# Cube-root law for holes under nitrogen-vacancy self-compensation

Magnesium acceptors in a nitride supply holes, and holes lower the free energy needed to form triply charged nitrogen vacancies. Each such vacancy cancels three acceptors. When the vacancies are in equilibrium at the growth temperature and compensate nearly all acceptors, the hole density at that temperature is

$$
p \simeq \left(\frac{1}{3}\,\frac{a_N N_A}{A}\right)^{1/3},
$$

where $N_A$ is the acceptor density, $a_N$ the nitrogen activity and $A$ the equilibrium constant of vacancy formation. The derivation below gives $A$, the full equation for $p$, a bound on the error of the cube-root form, and the range of doping in which it holds.

## Premises and conventions

All densities are per volume and refer to the growth temperature $T$ unless stated otherwise. The Fermi level $E_F$ and the valence-band edge $E_v$ are electron energies.

1. The crystal exchanges nitrogen with a reservoir of chemical potential $\mu_N$ per atom. The reference $\mu_N^\circ$ is half the chemical potential of an N₂ molecule in ideal N₂ gas at temperature $T$ and a fixed standard pressure $P^\circ$. The activity is defined by
$$a_N = \exp\!\left(\frac{\mu_N-\mu_N^\circ}{k_BT}\right).$$
2. Nitrogen vacancies are in equilibrium with this reservoir, are dilute, do not interact, and occur in the triply positive charge state alone.
3. Holes are non-degenerate, $p\ll N_v$, and occupy a parabolic band of effective mass $m_h$.
4. The acceptor density $N_A$ is fixed by the magnesium supply. Every acceptor is ionised and carries charge $-1$. This premise is relaxed in a later section.
5. Electrons are neglected in the charge balance, and there are no other charged defects or impurities.

## Step 1: holes and the Fermi level

For a parabolic band, the density of states at hole energy $\varepsilon=E_v-E$ is

$$
g(\varepsilon)=\frac{\sqrt2\,m_h^{3/2}}{\pi^2\hbar^3}\sqrt{\varepsilon}.
$$

In the non-degenerate case, the probability that a state is empty of an electron is $\exp[-(E_F-E_v+\varepsilon)/k_BT]$. Integration over $\varepsilon$ from zero to infinity gives

$$
p=N_v\exp\!\left(-\frac{E_F-E_v}{k_BT}\right),\qquad
N_v=2\left(\frac{2\pi m_hk_BT}{h^2}\right)^{3/2}.
$$

The upper limit of the integral may be set to infinity because the parabolic band is taken to extend without limit. For later use, the relation is written as

$$
\exp\!\left(-\frac{3(E_F-E_v)}{k_BT}\right)=\left(\frac{p}{N_v}\right)^3 .
$$

## Step 2: free energy of one charged vacancy

The defect reaction is

$$
\mathrm{N_N}+3{h^+}\rightleftharpoons V_N^{3+}+\mathrm{N(reservoir)} .
$$

Removing one nitrogen atom adds $\mu_N$ to the free energy of the reservoir. Removing three electrons from the defect and placing them at the Fermi level adds $E_F$ for each electron. Relative to the reference states $\mu_N^\circ$ and $E_v$, the formation free energy on a site of kind $i$ is therefore

$$
\Delta G_i=G_i+k_BT\ln a_N+3(E_F-E_v).
$$

Here $G_i$ is the value at $a_N=1$ and $E_F=E_v$. It includes vibrational and internal-degeneracy terms, but not the entropy of distributing vacancies over sites. The index $i$ is needed because nitrogen sites in an alloy have different sets of Al and Ga neighbours.

## Step 3: equilibrium vacancy density

Let a large volume contain $M_i$ sites of kind $i$, of which $m_i$ are vacant. At fixed $E_F$ and $\mu_N$, the part of the grand potential that depends on $m_i$ is

$$
m_i\,\Delta G_i-k_BT\ln\frac{M_i!}{m_i!\,(M_i-m_i)!}.
$$

With Stirling's formula, setting the derivative with respect to $m_i$ to zero gives

$$
\Delta G_i+k_BT\ln\frac{m_i}{M_i-m_i}=0
\quad\Longrightarrow\quad
\frac{m_i}{M_i-m_i}=e^{-\Delta G_i/k_BT}.
$$

The second derivative, $k_BT[1/m_i+1/(M_i-m_i)]$, is positive, so this is a minimum. For dilute vacancies, $M_i-m_i$ is replaced by $M_i$. Let $N_i$ be the density of sites of kind $i$, and let $N_s=\sum_iN_i$. Summing over the kinds and inserting $\Delta G_i$ gives

$$
[V_N^{3+}]=\frac{1}{a_N}\left(\frac{p}{N_v}\right)^3\sum_iN_i\,e^{-G_i/k_BT}.
$$

One effective free energy $G_0$ can represent the site average:

$$
e^{-G_0/k_BT}=\sum_i\frac{N_i}{N_s}\,e^{-G_i/k_BT}.
$$

The vacancy density then takes the mass-action form

$$
\boxed{[V_N^{3+}]=\frac{A\,p^3}{a_N},\qquad
A=\frac{N_s}{N_v^3}\,e^{-G_0/k_BT}}
$$

Since $a_N$ is dimensionless, $A$ has the dimension of volume squared. At fixed temperature and composition, $A$ does not depend on $N_A$.

The third power of $p$ comes from the three holes consumed per vacancy. The factor $1/a_N$ comes from the one nitrogen atom released.

## Step 4: charge balance

The positive charge is $p+3[V_N^{3+}]$, and the negative charge is $N_A$. Neutrality requires

$$
p+3\,\frac{A}{a_N}\,p^3=N_A .
$$

The coefficient of the cubic term contains the charge number of the vacancy, while the third power comes from the equilibrium. Define the crossover density and two scaled variables:

$$
p_c=\sqrt{\frac{1}{3}\,\frac{a_N}{A}},\qquad u=\frac{p}{p_c},\qquad \nu=\frac{N_A}{p_c}.
$$

The balance becomes

$$
u+u^3=\nu .
$$

The left side rises strictly from zero without bound, so there is one positive solution for each positive $\nu$. To find it, set $u=(2/\sqrt3)\sinh\tau$ and use $\sinh3\tau=3\sinh\tau+4\sinh^3\tau$. This turns the balance into $\nu=\frac{2}{3\sqrt3}\sinh3\tau$, and hence

$$
p=\frac{2p_c}{\sqrt3}\,
\sinh\!\left[\frac13\,\operatorname{arsinh}\!\left(\frac{3\sqrt3}{2}\,\frac{N_A}{p_c}\right)\right].
$$

At $p=p_c$, free holes and vacancies carry equal positive charge, and $N_A=2p_c$.

## Step 5: the strongly compensated limit

Strong compensation means $3[V_N^{3+}]\gg p$, which is the same as $u^2\gg1$. Factoring $u^3$ out of the scaled balance gives

$$
u=\nu^{1/3}\left(1+\frac1{u^2}\right)^{-1/3}.
$$

As $\nu\to\infty$, $u$ also tends to infinity and the bracket tends to one. Restoring the units gives

$$
\boxed{p\to p_c^{2/3}N_A^{1/3}=\left(\frac{1}{3}\,\frac{a_NN_A}{A}\right)^{1/3}}
$$

The function $(1+x)^{-1/3}$ is convex for $x\ge0$ and lies above its tangent $1-x/3$ for $x>0$. With $x=1/u^2$, this gives a two-sided bound:

$$
1-\frac{p_c^2}{3p^2}<\frac{p}{p_c^{2/3}N_A^{1/3}}<1 .
$$

The cube-root expression is thus an upper bound on $p$ under the stated premises, and its relative error shrinks as compensation becomes stronger.

## Step 6: how fast holes respond to doping

Differentiating $\ln(u+u^3)=\ln\nu$ gives the local exponent

$$
\frac{d\ln p}{d\ln N_A}=\frac{1+u^2}{1+3u^2}=\frac{1}{1+2\theta},
\qquad
\theta=\frac{3[V_N^{3+}]}{N_A}=\frac{u^2}{1+u^2}.
$$

The compensation ratio $\theta$ runs from 0 to 1. The exponent therefore falls from 1 at weak doping to $1/3$ at strong compensation. In the latter limit, eight times as many acceptors give twice as many holes.

At fixed $N_A$ and $T$, the same limit gives $p\propto a_N^{1/3}$. If the reservoir is ideal N₂ gas in equilibrium with the crystal, then $\mu_N=\mu_{N_2}/2$ and $a_N=(P_{N_2}/P^\circ)^{1/2}$, so that $p\propto P_{N_2}^{1/6}$.

## Relaxing full ionisation

Let the acceptor level lie at $E_A$ above $E_v$, and let $g_A$ be the ratio of the degeneracies of the neutral and ionised acceptor. Equilibrium occupation gives

$$
\frac{N_A^0}{N_A^-}=g_A\exp\!\left(\frac{E_A-(E_F-E_v)}{k_BT}\right)=\frac{p}{p_1},
\qquad
p_1=\frac{N_v}{g_A}\,e^{-E_A/k_BT}.
$$

With $N_A=N_A^0+N_A^-$, the charge balance becomes

$$
p+\frac{p^3}{p_c^2}=\frac{N_A}{1+p/p_1}.
$$

For $p\ll p_1$, this returns the balance of Step 4. If $p_c\ll p_1$, the cube-root law holds in the window

$$
p_c\ll p\ll p_1 .
$$

When $p$ exceeds both $p_c$ and $p_1$ by a large factor but remains non-degenerate, the right side becomes $N_Ap_1/p$. The result is then $p\simeq(p_c^2p_1N_A)^{1/4}$, a fourth-root law. Full ionisation is therefore a necessary part of the cube-root statement.

## What remains after cooling

Suppose that the acceptors and vacancies are frozen in and that the vacancies remain triply positive. Let $p'$ be the hole density at a lower temperature, with electrons still neglected. Since the ionised acceptor density cannot exceed $N_A$,

$$
p'=N_A^{-\prime}-3[V_N^{3+}]\le N_A-3[V_N^{3+}]=p .
$$

The last equality uses full ionisation at growth. The hole density at the growth temperature is then the net acceptor density left in the cooled crystal and an upper bound on its hole density.

## Numerical illustration: Al$_x$Ga$_{1-x}$N:Mg

Take $x$ = 0.5, $T$ = 1400 K and $N_A$ = 2 × 10¹⁹ cm⁻³. The remaining inputs are assumed parameters of a model alloy, so the results belong to this model:

| Assumed parameter | Value |
|---|---|
| Hole mass $m_h$ | 2 electron masses |
| Nitrogen site density $N_s$ | 4.5 × 10²² cm⁻³ |
| Effective vacancy free energy $G_0$, equal on all sites | −1.5 eV |
| Nitrogen activity $a_N$ | 0.1 |
| Acceptor level $E_A$ | 0.35 eV |
| Acceptor degeneracy ratio $g_A$ | 4 |
| Electron mass | 0.3 electron masses |
| Band gap at growth | 4.3 eV |

The thermal energy is 0.121 eV, and the valence-band density is $N_v$ = 7.16 × 10²⁰ cm⁻³. The equilibrium constant is $A$ = 3.08 × 10⁻³⁵ cm⁶, and the crossover density is $p_c$ = 3.29 × 10¹⁶ cm⁻³.

The table compares the stated doping with one eighth of it, at the same temperature and activity:

| Quantity | One eighth of the doping | Stated doping |
|---|---|---|
| $N_A$ (cm⁻³) | 2.50 × 10¹⁸ | 2 × 10¹⁹ |
| $p$, full balance of Step 4 (cm⁻³) | 1.37 × 10¹⁷ | 2.77 × 10¹⁷ |
| $p$, cube-root law (cm⁻³) | 1.39 × 10¹⁷ | 2.79 × 10¹⁷ |
| $[V_N^{3+}]$ (cm⁻³) | 7.88 × 10¹⁷ | 6.57 × 10¹⁸ |
| Local exponent | 0.346 | 0.336 |

An eightfold increase in acceptors raises the hole density by a factor of 2.03, close to the limiting factor of 2.

The hole density $p$ at the growth temperature is plotted against the acceptor density $N_A$ for full ionisation, with $T$ = 1400 K, $a_N$ = 0.1 and the other model parameters held fixed. Well below the crossover at $N_A=2p_c$ = 6.58 × 10¹⁶ cm⁻³, the cube-root law lies far above the full charge balance. Above the crossover the two curves merge, and the slope settles towards $1/3$.

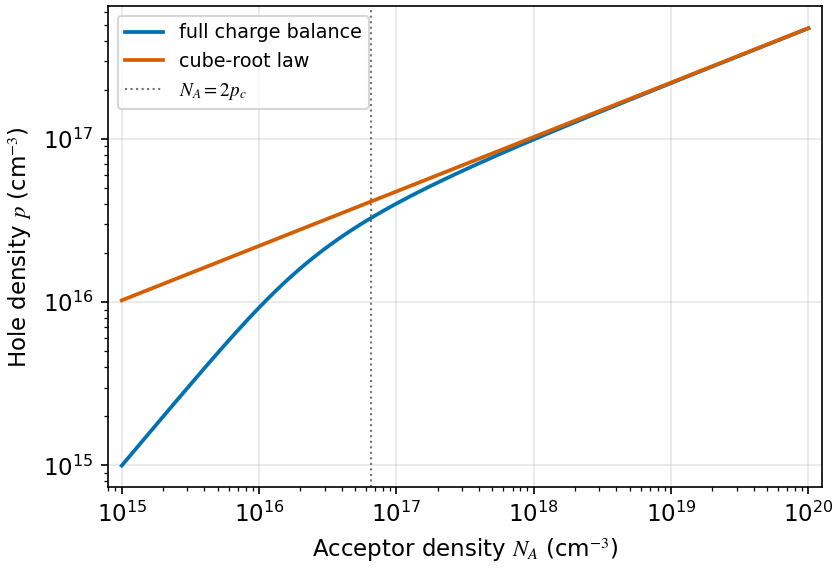

The premises can be checked at the stated doping:

- **Dilute vacancies:** the vacant fraction of nitrogen sites is 1.5 × 10⁻⁴.
- **Non-degenerate holes:** $p/N_v$ is 3.9 × 10⁻⁴.
- **Electrons:** with $np=N_cN_v\exp(-E_g/k_BT)$, where $N_c$ has the form of $N_v$ with the electron mass, $n/p$ is 1.3 × 10⁻¹⁰.
- **Ionisation:** $p/p_1$ is 0.028. Solving the balance with partial ionisation lowers $p$ by 0.92 percent.

For this model alloy at the stated doping, the cube-root law gives a growth-temperature hole density of 2.79 × 10¹⁷ cm⁻³, against 2.77 × 10¹⁷ cm⁻³ from the full charge balance.